\section*{Hexagonal packing limit of surface ligands}

\subsection*{Statement}

Ligands that stay on a flat surface after a precursor pulse are treated as equal, hard, upright discs of van der Waals radius $r$, lying in one layer without overlap. Their number per area, $c_{\mathrm L}$, then obeys
\begin{equation}
c_{\mathrm L}\le c_{\mathrm{L,max}}=\frac{1}{2\sqrt3\,r^{2}} ,
\label{eq:packing}
\end{equation}
with equality for hexagonal packing. Let the precursor be $\mathrm{ML}_n$, with one metal atom M and $n$ ligands L. On a surface that holds neither hydroxyl groups nor ligands before the pulse, and from which no ligand leaves, the number of metal atoms taken up per area obeys
\begin{equation}
c_{\mathrm M}\le U_0=\frac{c_{\mathrm{L,max}}}{n}=\frac{1}{2\sqrt3\,n\,r^{2}} .
\label{eq:uptake}
\end{equation}

Two surface conditions extend this bound. Let $h$ be the number of hydroxyl groups per area that react in the pulse, each removing one ligand as the volatile molecule HL. Let $b$ be the number of ligands per area, of the same radius, that were present before the pulse and remain. Then
\begin{equation}
c_{\mathrm M}\le U=\frac{c_{\mathrm{L,max}}+h-b}{n},\qquad h\ge 0,\quad 0\le b\le c_{\mathrm{L,max}} .
\label{eq:general}
\end{equation}
Only ligands occupy discs in this model; metal atoms and surface oxygen occupy none. The symbol $U$ denotes the limiting uptake, which equals the actual uptake when the ligand layer fills to its packing limit.

\subsection*{Question of response}

Trimethylaluminium, $\mathrm{Al(CH_3)_3}$, has $n=3$ and leaves methyl groups on an OH-free surface. The methyl disc has an assumed radius of 0.20 nm. How does the limiting metal uptake respond, in sign and size, to each of these changes?

\begin{enumerate}
\item[(a)] The disc radius grows by 10\,\%.
\item[(b)] The disc radius shrinks by 10\,\%.
\item[(c)] The precursor carries four ligands per metal atom instead of three, with the same disc radius.
\item[(d)] The surface offers 2 hydroxyl groups per $\mathrm{nm}^2$, all of which react.
\item[(e)] The surface already holds 1 methyl group per $\mathrm{nm}^2$, which remains.
\item[(f)] The methyl groups fill a square lattice of sites with spacing $2r$ instead of the hexagonal one.
\item[(g)] Changes (a) and (d) occur together.
\end{enumerate}

Every change starts from the same reference state. The conditions not named in a change keep their reference values.

\subsection*{Prediction by reasoning}

\textbf{Radius, (a) and (b).} Each ligand claims an area proportional to $r^2$. A larger disc therefore lowers the uptake and a smaller disc raises it. For a small relative change $x$ of the radius, the relative change of the uptake is $-2x$ to first order. This estimate gives a fall of 20\,\% for (a) and a rise of the same size for (b). The curve $r^{-2}$ is convex, so it lies above its tangent: the fall is smaller than the estimate, and the rise is larger.

\textbf{Ligand number, (c).} The surface has room for the same number of methyl-sized discs, but each metal atom now brings four of them. The uptake falls to three quarters of its reference value. The radius does not enter this ratio.

\textbf{Hydroxyl groups, (d).} Each reacting hydroxyl group removes one ligand:
\begin{equation}
\mathrm{{-}OH+Al(CH_3)_3\longrightarrow {-}O{-}Al(CH_3)_2+CH_4} .
\label{eq:exchange}
\end{equation}
The room set free can be filled by further precursor. Three such removals make room for the three ligands of one more aluminium atom. The uptake rises by one atom for every three hydroxyl groups, while the final ligand density stays at $c_{\mathrm{L,max}}$.

\textbf{Methyl groups already present, (e).} Each of them occupies a disc that a new ligand could have used. The uptake falls by one atom for every three groups. Per group, this effect has the same size as that of a hydroxyl group and the opposite sign.

\textbf{Square order, (f).} A disc claims $4r^2$ on the square lattice and $2\sqrt3\,r^2$ on the hexagonal one. Since $4>2\sqrt3$, the uptake falls, by the factor $\sqrt3/2$.

\textbf{Combined change, (g).} The two effects oppose each other. By convexity, the larger radius costs fewer than $2x\,c_{\mathrm{L,max}}$ ligand places, which is 1.44 per $\mathrm{nm}^2$. The hydroxyl groups remove 2 ligands per $\mathrm{nm}^2$, which is more. The net effect is a rise.

\subsection*{Prediction by calculation}

For the reference state, equations (\ref{eq:packing}) and (\ref{eq:uptake}) give
\begin{equation}
c_{\mathrm{L,max}}=7.22\ \mathrm{nm^{-2}},\qquad
U_0=2.41\ \mathrm{nm^{-2}} .
\label{eq:reference}
\end{equation}

With $x=\Delta r/r$, the relative responses follow from equation (\ref{eq:general}):
\begin{equation}
\left(\frac{\Delta U}{U_0}\right)_{r}=\frac{1}{(1+x)^2}-1,\qquad
\left(\frac{\Delta U}{U_0}\right)_{n\to n'}=\frac{n}{n'}-1,
\label{eq:rn}
\end{equation}
\begin{equation}
\left(\frac{\Delta U}{U_0}\right)_{h}=\frac{h}{c_{\mathrm{L,max}}},\qquad
\left(\frac{\Delta U}{U_0}\right)_{b}=-\frac{b}{c_{\mathrm{L,max}}} .
\label{eq:hb}
\end{equation}
For the square lattice, $c_{\mathrm{L,max}}$ is replaced by $1/(4r^2)$, so that
\begin{equation}
\left(\frac{\Delta U}{U_0}\right)_{\mathrm{square}}=\frac{\sqrt3}{2}-1 .
\label{eq:square}
\end{equation}
For the combined change, the new limiting uptake is
\begin{equation}
U_{\mathrm g}=\frac1n\left[\frac{c_{\mathrm{L,max}}}{(1+x)^2}+h\right] .
\label{eq:combined}
\end{equation}

The resulting values are:

\begin{center}
\begin{tabular}{llcc}
\hline
 & Change & $U$ ($\mathrm{nm^{-2}}$) & $\Delta U/U_0$ (\%)\\
\hline
(a) & larger radius & 1.99 & $-$17.4\\
(b) & smaller radius & 2.97 & $+$23.5\\
(c) & four ligands & 1.80 & $-$25\\
(d) & hydroxyl groups & 3.07 & $+$27.7\\
(e) & methyl groups present & 2.07 & $-$13.9\\
(f) & square order & 2.08 & $-$13.4\\
(g) & (a) and (d) together & 2.65 & $+$10.4\\
\hline
\end{tabular}
\end{center}

All signs agree with the reasoning. The fall in (a) is smaller than the first-order estimate of 20\,\%, and the rise in (b) is larger. These values belong to the disc model with its assumed radius.

The hydroxyl density that would exactly cancel the larger radius follows from setting $U_{\mathrm g}=U_0$ in equation (\ref{eq:combined}):
\begin{equation}
h^{*}=c_{\mathrm{L,max}}\left[1-\frac{1}{(1+x)^2}\right]
=1.25\ \mathrm{nm^{-2}} .
\label{eq:hstar}
\end{equation}
The ligand number $n$ cancels. Below $h^{*}$ the combined change lowers the uptake; above it, the combined change raises it.

How does the limiting uptake respond to the disc radius, with and without reacting hydroxyl groups? The plot shows $\Delta U/U_0$ against $x$ for a reference radius of 0.20 nm and $b=0$, once with $h=0$ and once with $h=2\ \mathrm{nm^{-2}}$, together with the first-order estimate $-2x$ for $h=0$. The estimate lies below the curve for $h=0$ on both sides of $x=0$, and with the hydroxyl groups the uptake stays above $U_0$ until the radius has grown by 17.6\,\%.

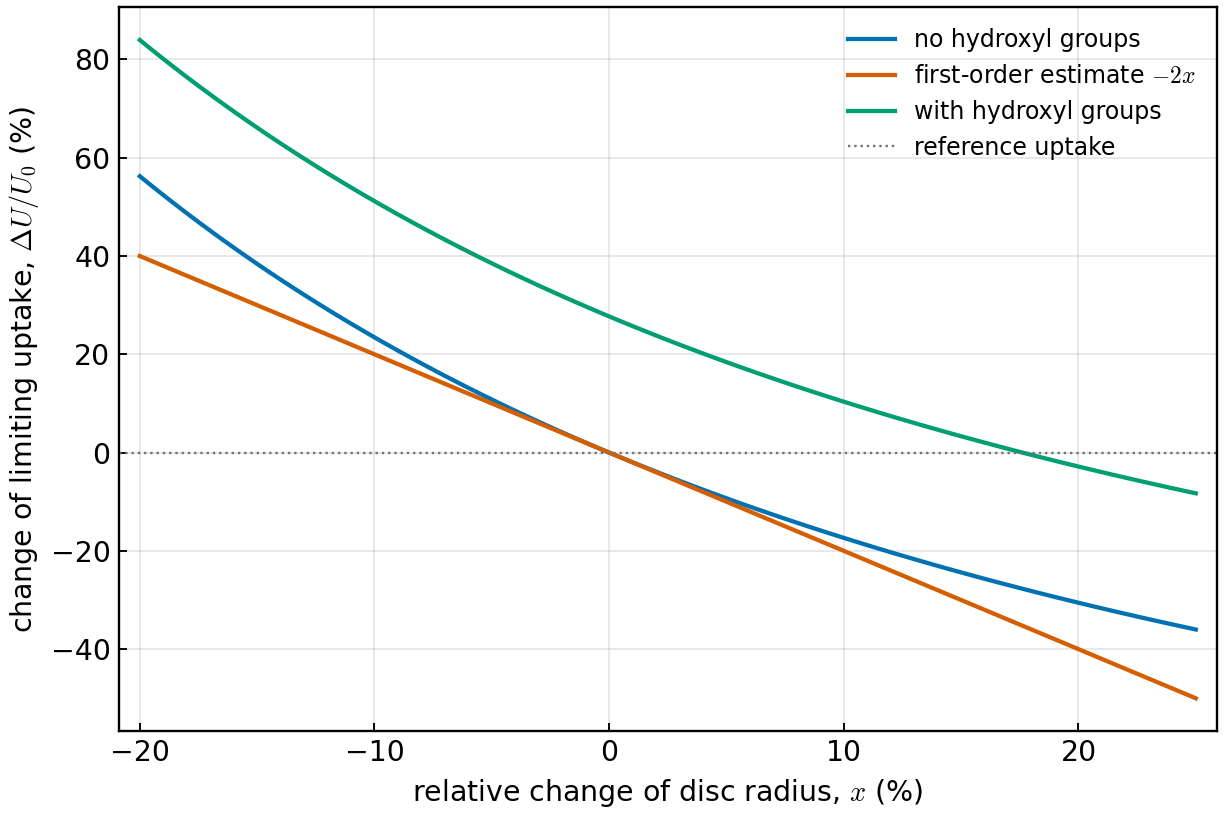

\subsection*{Proof of the packing limit}

Represent the flat surface by a periodic cell of area $S$ containing $N\ge1$ disc centres. Discs and their periodic images do not overlap, so any two centres are at least $2r$ apart. If there is room for another disc, add it. This raises $N$ and must end after finitely many steps, because the total disc area cannot exceed $S$. It therefore suffices to bound $N$ for a saturated arrangement, in which no further disc fits.

Join the centres by a Delaunay triangulation: the circumscribed circle of each triangle has no centre in its interior. Where more than three centres lie on one such circle, diagonals divide their polygon into triangles. Let $R$ be the circumradius of a triangle. Its circumcentre is at distance at least $R$ from every disc centre. If $R\ge2r$, another disc would fit there, so saturation requires $R<2r$.

Let $\alpha$ be any angle of the triangle and $\ell$ the side opposite to it. The sine rule gives
\begin{equation}
\sin\alpha=\frac{\ell}{2R}\ge\frac{2r}{2R}>\frac12 .
\label{eq:sine}
\end{equation}
Every angle thus exceeds $\pi/6$. The largest angle $\gamma$ is then less than $\pi-2\pi/6=2\pi/3$. It is also at least $\pi/3$, because the three angles add up to $\pi$. On this interval $\sin\gamma\ge\sqrt3/2$. The two sides that enclose $\gamma$ are each at least $2r$ long, so the triangle has area
\begin{equation}
T\ge\frac12(2r)^2\frac{\sqrt3}{2}=\sqrt3\,r^2 .
\label{eq:triangle}
\end{equation}

The periodic cell is a torus, for which Euler's relation reads $N-E+F=0$, with $E$ edges and $F$ triangles. Each triangle has three edges and each edge belongs to two triangles, so $3F=2E$ and hence $F=2N$. Adding the triangle areas gives
\begin{equation}
S\ge 2N\sqrt3\,r^2,\qquad
\frac NS\le\frac{1}{2\sqrt3\,r^2} ,
\label{eq:sum}
\end{equation}
which is the bound (\ref{eq:packing}). It is reached by the hexagonal lattice with vectors $(2r,0)$ and $(r,\sqrt3\,r)$. Its primitive cell holds one disc and has area $2\sqrt3\,r^2$.

\subsection*{Proof of the uptake limit and its responses}

Count the ligands per area. Before the pulse there are $b$. The precursor brings $n\,c_{\mathrm M}$, and the hydroxyl groups remove $h$. After the pulse,
\begin{equation}
c_{\mathrm L}=b+n\,c_{\mathrm M}-h
\quad\Longrightarrow\quad
c_{\mathrm M}=\frac{c_{\mathrm L}+h-b}{n} .
\label{eq:balance}
\end{equation}
Inserting $c_{\mathrm L}\le c_{\mathrm{L,max}}$ gives equation (\ref{eq:general}), and $h=b=0$ gives equation (\ref{eq:uptake}). Dividing the changed limit by $U_0$ and subtracting 1 gives the responses (\ref{eq:rn}) and (\ref{eq:hb}).

The comparison with the first-order estimate rests on the identity
\begin{equation}
(1+x)^2(1-2x)=1-x^2(3+2x) .
\label{eq:convex}
\end{equation}
For $x>-1$ and $x\ne0$ its right-hand side is less than 1. Division by the positive factor $(1+x)^2$ yields
\begin{equation}
\frac{1}{(1+x)^2}>1-2x .
\label{eq:inequality}
\end{equation}
For $x>0$ the fall is therefore smaller than $2x$; for $-1<x<0$ the rise is larger than $2|x|$. Multiplied by $c_{\mathrm{L,max}}$, the same inequality bounds the number of ligand places lost in change (g).